Student: For a hydrogen shell I can find the Zeeman shifts and the Stark shifts separately. With both fields on, why can't I just add them?

Lecturer: Shifts add when the two perturbations share their eigenstates. A magnetic field along z brings in L_z, an electric field along x brings in x, and [L_z, x] = iy is not zero. We have to diagonalise the sum. We shall do that for every shell and every angle between the fields, by rewriting the sum in terms of two independent angular momenta.

Student: On what premises?

Lecturer: On three. First, a nonrelativistic, spinless electron moves around a fixed point proton, so fine structure, hyperfine structure and radiative shifts are not part of the model. Second, the electric field 𝐅 and the magnetic field 𝐁 are static and uniform. Third, the fields are weak, with shifts small against the distance to the neighbouring shells, and we work to first order in them.

Bold letters are vectors, and the plain letters r, B, F and ω are lengths of vectors. I use atomic units, ħ = mₑ = e = 4πε₀ = 1. The unit of length is the Bohr radius a₀, that of energy the hartree Eₕ, and the field units are B₀ = ħ/(ea₀²) and F₀ = Eₕ/(ea₀).

The electron has charge −1. With the vector potential 𝐁×𝐫/2, its Hamiltonian is (𝐩 + 𝐁×𝐫/2)²/2 − 1/r + 𝐅·𝐫. Expanding the square, with 𝐋 = 𝐫×𝐩, gives

H = H₀ + 𝐁·𝐋/2 + 𝐅·𝐫 + (𝐁×𝐫)²/8,   H₀ = p²/2 − 1/r.   (1)

The bound levels of H₀ are the Coulomb levels Eₙ = −1/(2n²), each with n² states.

Student: You are about to drop the last term. Why that one and no other?

Lecturer: Multiply both fields by a common factor and keep what is linear in it. The last term is quadratic. Matrix elements between different shells also enter the energy from second order on. By first-order degenerate perturbation theory, the shifts are the eigenvalues of

W = P(𝐁·𝐋/2 + 𝐅·𝐫)P,   (2)

where P projects onto shell n.

Student: That is still an n² by n² matrix. And while 𝐋 keeps a state in its shell, 𝐫 does not.

Lecturer: So we look for a conserved vector that can stand in for 𝐫. Take the Runge–Lenz vector,

𝐀 = (𝐩×𝐋 − 𝐋×𝐩)/2 − 𝐫/r.

Write D = 𝐫·𝐩. Expanding the double cross products with the canonical commutators gives 𝐩×𝐋 = 𝐫p² − 𝐩D + i𝐩 and 𝐋×𝐩 = −𝐩×𝐋 + 2i𝐩. Therefore

A_z = zp² − p_z D − z/r = 2zH₀ + z/r − p_z D,   (3)

and likewise for the other components.

Student: It is conserved on a Kepler orbit. I don't see that this survives operator ordering.

Lecturer: For any operator Q define Q′ = i[H₀, Q]. This obeys the product rule, provided the order of the factors is kept. The canonical commutators give

𝐫′ = 𝐩,   𝐩′ = −𝐫/r³,   D′ = p² − 1/r,   (r²)′ = 2D − 3i.   (4)

For a function f of position, f′ = ∇f·𝐩 − (i/2)∇²f. With ∇²(z/r) = −2z/r³ this yields

(z/r)′ = (1/r)p_z − (z/r³)D + iz/r³ = p_z(1/r) − (z/r³)D.

Now apply the prime to the last form in (3). The two terms containing (z/r³)D cancel, and there remains

A_z′ = 2p_z H₀ + p_z(1/r) − p_z(p² − 1/r) = 0.

So 𝐀 commutes with H₀ and keeps a state in its shell.

Student: What does a second conserved vector buy us?

Lecturer: A closed algebra. I use the standard Runge–Lenz relations, which hold for the Coulomb Hamiltonian H₀. With ε_abc the Levi-Civita symbol and a sum over c, they are

[L_a, L_b] = iε_abc L_c,
[L_a, A_b] = iε_abc A_c,
[A_a, A_b] = −2iH₀ ε_abc L_c,
𝐋·𝐀 = 𝐀·𝐋 = 0,
𝐀² = 1 + 2H₀(𝐋² + 1).   (5)

Within the shell, −2H₀ is the number 1/n². Define 𝐌 = n𝐀 there. The third and fifth relations become

[M_a, M_b] = iε_abc L_c,   𝐋² + 𝐌² = n² − 1.

The six components of 𝐋 and 𝐌 thus have the commutators of SO(4), the rotation group in four dimensions. Now form

𝐉₁ = (𝐋 − 𝐌)/2,   𝐉₂ = (𝐋 + 𝐌)/2.   (6)

Since [M_a, L_b] = iε_abc M_c as well, expanding the commutators term by term gives

[J₁a, J₁b] = (i/4)ε_abc (L_c − M_c − M_c + L_c) = iε_abc J₁c,
[J₂a, J₂b] = (i/4)ε_abc (L_c + M_c + M_c + L_c) = iε_abc J₂c,
[J₁a, J₂b] = (i/4)ε_abc (L_c + M_c − M_c − L_c) = 0.

These are two angular momenta that commute with each other. Because 𝐋·𝐌 = 𝐌·𝐋 = 0, their squares are equal:

𝐉₁² = 𝐉₂² = (n² − 1)/4 = j(j + 1),   j = (n − 1)/2.   (7)

Student: For n = 2 that makes j = 1/2. You promised a spinless electron.

Lecturer: The orbital angular momentum is the sum 𝐋 = 𝐉₁ + 𝐉₂. Coupling j with j gives l = 0, 1, …, n − 1, all integers, whether j is an integer or not. Count the states too. One pair of angular momenta j has (2j + 1)² = n² states, and the shell has n². The shell is therefore a single copy of the product space of the two, with no further label needed.

Student: Fine, but the perturbation contains 𝐫, not 𝐌. Both are vectors, yet the Wigner–Eckart theorem would allow a different ratio between them for each pair of l values.

Lecturer: That theorem is not enough, so we prove the proportionality with an operator identity. From (4) and the product rule,

(zD)′ = p_z D + zp² − z/r,
(p_z r²)′ = −z/r + 2p_z D − 3ip_z,
z′ = p_z.

Take the combination X = zD − 2p_z r² − 6iz. The terms in p_z alone cancel, leaving

X′ = zp² − 3p_z D + z/r.

From (3), on the other hand,

3A_z − 4zH₀ = 3zp² − 3p_z D − 3z/r − 2zp² + 4z/r,

which is the same expression. Hence

i[H₀, X] = 3A_z − 4zH₀.   (8)

Take a matrix element between two states of shell n. They decay exponentially, so H₀ can act to the left or to the right without surface terms. It gives Eₙ both ways, and the commutator contributes zero. Thus 3PA_zP = 4EₙPzP. The same holds for x and y, and with Eₙ = −1/(2n²) we have, within the shell,

P𝐫P = −(3/2)n²𝐀 = −(3/2)n𝐌.   (9)

The constant contains no l, because the argument used nothing about the two states except their common energy and their decay.

Student: Then I can finish the substitution. By (6), 𝐌 = 𝐉₂ − 𝐉₁, so (2) becomes

W = 𝐁·(𝐉₁ + 𝐉₂)/2 + (3/2)n𝐅·(𝐉₁ − 𝐉₂).

Lecturer: Yes. Collect the terms belonging to each angular momentum:

W = 𝛚₁·𝐉₁ + 𝛚₂·𝐉₂,
𝛚₁ = 𝐁/2 + (3/2)n𝐅,   𝛚₂ = 𝐁/2 − (3/2)n𝐅.   (10)

Student: Those two vectors point in different directions. You cannot quantise along two axes at once.

Lecturer: For a single angular momentum I could not. But every component of 𝐉₁ commutes with every component of 𝐉₂, so each may have its own axis. Let k₁ be the eigenvalue of the component of 𝐉₁ along 𝛚₁, and k₂ that of the component of 𝐉₂ along 𝛚₂. If one of the vectors vanishes, any axis serves for it. The product states diagonalise W, and the energies are

E = −1/(2n²) + k₁ω₁ + k₂ω₂,   (11)

where k₁ and k₂ run independently from −(n − 1)/2 to (n − 1)/2 in steps of one. With θ the angle between the fields, squaring (10) gives

ω₁² = B²/4 + 9n²F²/4 + (3/2)nBF cos θ,
ω₂² = B²/4 + 9n²F²/4 − (3/2)nBF cos θ.   (12)

This is Pauli's formula. Under our three premises it gives all n² levels at any angle and any ratio of the field strengths.

Student: I distrust (10). It adds an axial vector to a polar one. Inversion reverses 𝐅 and leaves 𝐁 alone, and the spectrum should not notice.

Lecturer: Reversing 𝐅 exchanges 𝛚₁ and 𝛚₂. Since k₁ and k₂ run over the same values, the set of energies (11) is unchanged.

Student: And do the separate effects come back?

Lecturer: For F = 0 both vectors equal 𝐁/2. Then k₁ + k₂ is the eigenvalue m of the component of 𝐋 along the field, and the shift is the Zeeman shift mB/2. For B = 0 the vectors are opposite, each of length (3/2)nF. The shift is the linear Stark shift (3/2)nF(k₁ + k₂), and now m = k₁ − k₂ along 𝐅, because the second axis is reversed.

Student: What about crossed fields, where my adding failed?

Lecturer: There cos θ = 0, so the two lengths in (12) are equal, although the directions differ. The energy then depends on the sum k = k₁ + k₂:

E = −1/(2n²) + kω,   ω = √(B²/4 + 9n²F²/4).   (13)

The integer k runs from −(n − 1) to n − 1, which makes 2n − 1 equally spaced levels. A given k arises from n − |k| pairs (k₁, k₂), and that is its degeneracy. The Zeeman spacing B/2 and the Stark spacing (3/2)nF combine as the sides of a right triangle.

Student: I would like to see the same answer from wave functions, without the algebra.

Lecturer: Take n = 2, with the real orbitals

2s = N(2 − r)exp(−r/2),   2p_x = Nx exp(−r/2),

and likewise 2p_y and 2p_z, where N² = 1/(32π). The angular average of z² is r²/3, so

⟨2s|z|2p_z⟩ = (1/24)∫₀^∞ (2 − r)r⁴ exp(−r) dr = (2·4! − 5!)/24 = −3.

The same value holds for x with 2p_x and for y with 2p_y. The other elements of 𝐫 vanish by reflection symmetry. Also, L_z turns 2p_x into i times 2p_y, turns 2p_y into −i times 2p_x, and annihilates 2s and 2p_z.

Put 𝐁 along z and 𝐅 in the xz plane, and abbreviate β = B/2 and φ = 3F. In the order 2s, 2p_x, 2p_y, 2p_z, the rows of W are

(0, −φ sin θ, 0, −φ cos θ),
(−φ sin θ, 0, −iβ, 0),
(0, iβ, 0, 0),
(−φ cos θ, 0, 0, 0).

Expanding the determinant gives the equation for the shift λ:

λ⁴ − (β² + φ²)λ² + β²φ² cos²θ = 0.   (14)

Pauli's formula, with k₁ and k₂ equal to ±1/2, predicts an outer pair of shifts ±(ω₁ + ω₂)/2 and an inner pair ±(ω₁ − ω₂)/2. By (12), the two values of λ² have the sum (ω₁² + ω₂²)/2 = β² + φ² and the product (ω₁² − ω₂²)²/16 = β²φ² cos²θ. These are the coefficients in (14), so the four roots agree.

Student: Then give me numbers. Take n = 2 at 5 T and 20 kV/cm.

Lecturer: The field units are B₀ = 2.35 × 10⁵ T and F₀ = 5.14 × 10⁶ kV/cm, so in atomic units B = 2.13 × 10⁻⁵ and F = 3.89 × 10⁻⁶. Multiplying by Eₕ to return to ordinary energies, we get

β = 0.2894 meV,   φ = 0.3175 meV.

For crossed fields, (13) gives the spacing

ω = √(β² + φ²) = 0.4296 meV,

or 103.9 GHz after division by Planck's constant. The shell splits into three levels at −ω, 0 and +ω, and the middle one is doubly degenerate. The spacing is 2.3 × 10⁻⁴ times the distance E₃ − E₂ = 1.89 eV to the nearest shell, small as the third premise requires.

Turning the electric field towards the magnetic field at the same strengths, (11) and (12) give these shifts for our spinless model:

θ = π/2: outer pair ±0.4296 meV, inner pair both at 0;
θ = π/3: outer pair ±0.4151 meV, inner pair ±0.1107 meV;
θ = 0: outer pair ±0.3175 meV, inner pair ±0.2894 meV.

Student: So for parallel fields I recover the separate Stark and Zeeman shifts, ±φ and ±β. For crossed fields, adding would have put the top level at β + φ = 0.6069 meV.

Lecturer: And it lies at 0.4296 meV, above the shift that either field gives alone and below their sum, because the vectors 𝐁/2 and 3𝐅 are added before the length is taken.

The top level stays below the simple sum β + φ at every angle, rising from φ for parallel fields to ω for crossed fields, while the inner level falls from β to zero. I have plotted the two positive shifts of the n = 2 shell against θ at 5 T and 20 kV/cm; the other two shifts are their negatives.

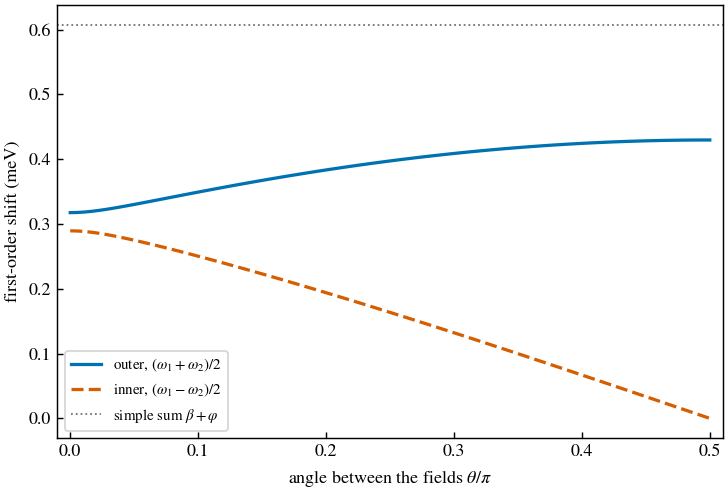

